# Thermal stress in a free plate: the non-linear part of the temperature profile

A free homogeneous plate with temperature $T(z)$ through its thickness $h$ carries, away from its edge, the in-plane stress

$$s(z)=\frac{E\alpha}{1-\nu}\left[-T(z)+\frac1h\int_{-h/2}^{h/2}T\,dz'+\frac{12z}{h^3}\int_{-h/2}^{h/2}T\,z'\,dz'\right].$$

The second term removes the mean of $T$ and the third removes its linear part. What remains is the non-linear part, and it alone causes stress.

## Premises and conventions

- The coordinate $z$ runs from the mid-plane, so $-h/2\le z\le h/2$. Tension is positive.
- The plate is homogeneous, isotropic and linearly elastic. Young's modulus $E$, Poisson's ratio $\nu$ and the linear expansion coefficient $\alpha$ do not depend on temperature.
- $T(z)$ is a smooth function of $z$ alone, measured from a uniform temperature at which the plate is free of stress.
- Strains follow from displacements by the linear relations $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$.
- No external force acts on faces, edge or interior, and the plate is in mechanical equilibrium at each instant.
- The lateral size is much larger than $h$, and the result refers to points many thicknesses away from the edge.

## Step 1: a stress field in equilibrium

Since $T$ singles out no in-plane direction, try

$$\sigma_{xx}=\sigma_{yy}=s(z),\qquad \text{all other components zero}.$$

The equilibrium equations $\partial_j\sigma_{ij}=0$ hold for any $s(z)$, because $s$ does not vary with $x$ or $y$. The faces $z=\pm h/2$ are free of traction, because $\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0$.

Hooke's law with thermal expansion gives

$$\varepsilon_{xx}=\varepsilon_{yy}=\frac{1-\nu}{E}\,s+\alpha T\equiv e(z),\qquad \varepsilon_{zz}=-\frac{2\nu}{E}\,s+\alpha T,$$

and the shear strains vanish.

## Step 2: the total strain is linear in $z$

The linear strain–displacement relations imply the compatibility condition

$$\frac{\partial^2\varepsilon_{xx}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial x^2}=2\,\frac{\partial^2\varepsilon_{xz}}{\partial x\,\partial z},$$

since both sides equal $\partial_x\partial_z(\partial_z u_x+\partial_x u_z)$. Here $\varepsilon_{zz}$ does not depend on $x$ and $\varepsilon_{xz}=0$. Hence $e''(z)=0$, and

$$e(z)=e_0+\kappa z .$$

Displacements that produce these strains exist:

$$u_x=x(e_0+\kappa z),\quad u_y=y(e_0+\kappa z),\quad u_z=-\frac{\kappa}{2}(x^2+y^2)+\int_0^z\varepsilon_{zz}\,dz'.$$

In $\varepsilon_{xz}$ the terms $\kappa x$ and $-\kappa x$ cancel, and likewise for $\varepsilon_{yz}$. So $e_0$ is the mid-plane strain and $\kappa$ the curvature. With $\kappa>0$ the side $z>0$ is stretched and convex.

Solving the definition of $e$ for the stress gives

$$s(z)=\frac{E}{1-\nu}\left[e_0+\kappa z-\alpha T(z)\right].$$

## Step 3: the free edge fixes $e_0$ and $\kappa$

On an edge with outward in-plane normal $\mathbf n$, this field needs the traction $s(z)\,\mathbf n$. A free edge supplies no force and no bending moment per unit length, so we require

$$\int_{-h/2}^{h/2}s\,dz=0,\qquad \int_{-h/2}^{h/2}s\,z\,dz=0 .$$

The traction left over is then self-equilibrated across the thickness. To obtain the truly free plate, superpose the field of the opposite edge traction. By Saint-Venant's principle that added field decays over a distance of order $h$ from the edge, so the interior stress remains $s(z)$.

With $\int dz=h$, $\int z\,dz=0$ and $\int z^2dz=h^3/12$ over the thickness, the two conditions decouple:

$$e_0=\frac{\alpha}{h}\int_{-h/2}^{h/2}T\,dz,\qquad \kappa=\frac{12\,\alpha}{h^3}\int_{-h/2}^{h/2}T\,z\,dz .$$

Inserting them into $s(z)$ yields the formula at the top of the page.

## Step 4: why this is the non-linear part

**Polynomial profile.** For $T=a+bz+cz^2+gz^3$ the integrals give

$$s(z)=-\frac{E\alpha}{1-\nu}\left[c\left(z^2-\frac{h^2}{12}\right)+g\left(z^3-\frac{3h^2}{20}z\right)\right].$$

The coefficients $a$ and $b$ have dropped out. The constant $a$ enters the mid-plane strain, and $b$ enters the curvature. Conversely, if $s=0$ at every depth, the general formula states that $T$ equals a constant plus a multiple of $z$. The plate is therefore free of stress if and only if $T$ is linear in $z$.

**Legendre form.** Put $\xi=2z/h$ and expand $T=\sum_n a_nP_n(\xi)$. By orthogonality of the Legendre polynomials, the mean is $a_0$ and the third term of the formula is $a_1\xi$. Hence

$$s=-\frac{E\alpha}{1-\nu}\sum_{n\ge2}a_nP_n(\xi).$$

**Least squares.** The elastic energy per unit area is

$$\int_{-h/2}^{h/2}\frac{1-\nu}{E}\,s^2\,dz=\frac{E}{1-\nu}\int_{-h/2}^{h/2}(e_0+\kappa z-\alpha T)^2dz .$$

Setting its derivatives with respect to $e_0$ and $\kappa$ to zero reproduces the force and moment conditions. The plate thus takes the straight line that best fits $\alpha T(z)$ in the least-squares sense, and the stress is proportional to the misfit.

## Step 5: a plate cooling at a constant rate

Let heat flow along $z$ with constant diffusivity $D$, so that $\partial_tT=D\,\partial_z^2T$. Consider the state in which every depth cools at the same rate $r>0$. Then $\partial_z^2T=-r/D$, and two integrations give

$$T(z,t)=T_0-rt+bz-\frac{r}{2D}z^2 .$$

Let a fraction $f$ of the heat leave through the top face $z=h/2$ and the rest through the bottom face. The heat balance, divided by the heat capacity per volume, reads $-D\,\partial_zT|_{h/2}=f\,r\,h$. Therefore

$$b=\left(\frac12-f\right)\frac{rh}{D}.$$

With $c=-r/(2D)$ and $g=0$, Step 4 gives

$$s(z)=\frac{E\alpha\,r}{2D(1-\nu)}\left(z^2-\frac{h^2}{12}\right),\qquad \kappa=\alpha b=\alpha\left(\frac12-f\right)\frac{rh}{D}.$$

The stress depends on neither $t$ nor $f$. Uneven cooling of the two faces changes the curvature and leaves the stress as it is. At the faces and at the mid-plane,

$$s\!\left(\pm\frac h2\right)=\frac{E\alpha\,r h^2}{12D(1-\nu)},\qquad s(0)=-\frac{E\alpha\,r h^2}{24D(1-\nu)} .$$

The faces are in tension and the core is in compression, with half the magnitude.

Depth $z/h$ runs from the bottom face to the top face in the plot, which shows the temperature relative to the mid-plane, in units of $rh^2/D$, and its best-fitting line $(e_0+\kappa z)/\alpha$, both for fixed $f$ = 0.6. The stress is proportional to the height of the line above the profile. It is tensile near the faces, where the line lies higher, compressive in the core, where it lies lower, and zero at the two crossings.

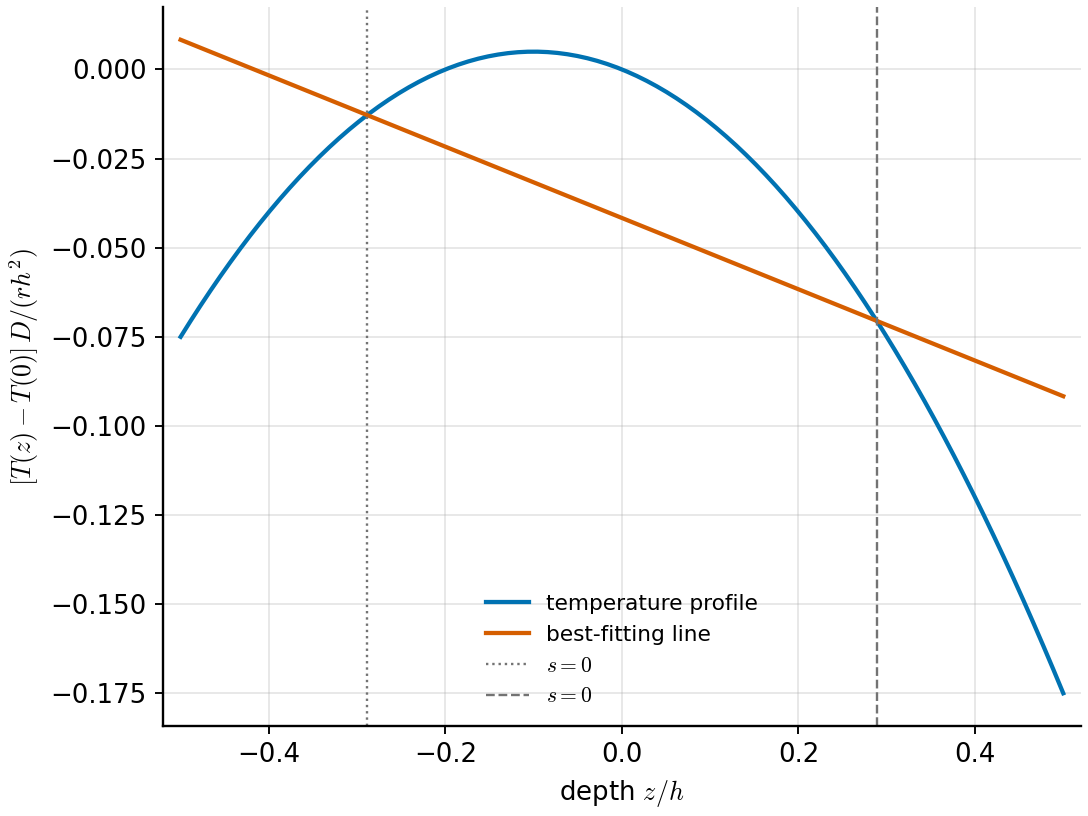

## Numerical illustration: a silicon carbide wafer during rapid cooling

The wafer is modelled as an isotropic plate with assumed constants: $E$ = 450 GPa, $\nu$ = 0.2, $\alpha$ = 4 ppm/K and $D$ = 0.3 cm²/s. The results belong to this model. The given conditions are a thickness of 0.5 mm, a diameter of 150 mm, a cooling rate of 200 K/s and a fraction $f$ = 0.6 of the heat leaving through the top face.

**Temperature profile.** The linear part makes the top face 0.167 K colder than the bottom face. The quadratic part makes the mid-plane warmer than the faces by $rh^2/(8D)$ = 0.208 K.

**Stress.** The quadratic part alone gives:

| Position | Stress (MPa) |
|---|---|
| both faces, $z=\pm h/2$ | 0.312 |
| $z=\pm h/(2\sqrt3)$, i.e. ±0.144 mm | 0 |
| mid-plane, $z=0$ | −0.156 |

**Curvature.** The linear part gives $\kappa$ = −0.00133 m⁻¹. The negative sign means that the wafer is concave on its colder top side. With wafer radius $a_w$, the interior solution continued to the rim raises the mid-plane there by $-\kappa a_w^2/2$ = 3.75 µm relative to the centre.

**Check of the linear strain relation.** The quadratic strain term $\tfrac12(\partial u_z/\partial r_\parallel)^2$, with $r_\parallel$ the distance from the wafer axis, reaches $\tfrac12(\kappa a_w)^2$ = 5.00 × 10⁻⁹ at the rim. This is less than one fiftieth of the elastic strain $(1-\nu)|s(0)|/E$ = 2.78 × 10⁻⁷ at the mid-plane.

If the same heat left equally through both faces, $\kappa$ would vanish and every stress in the table would stay the same.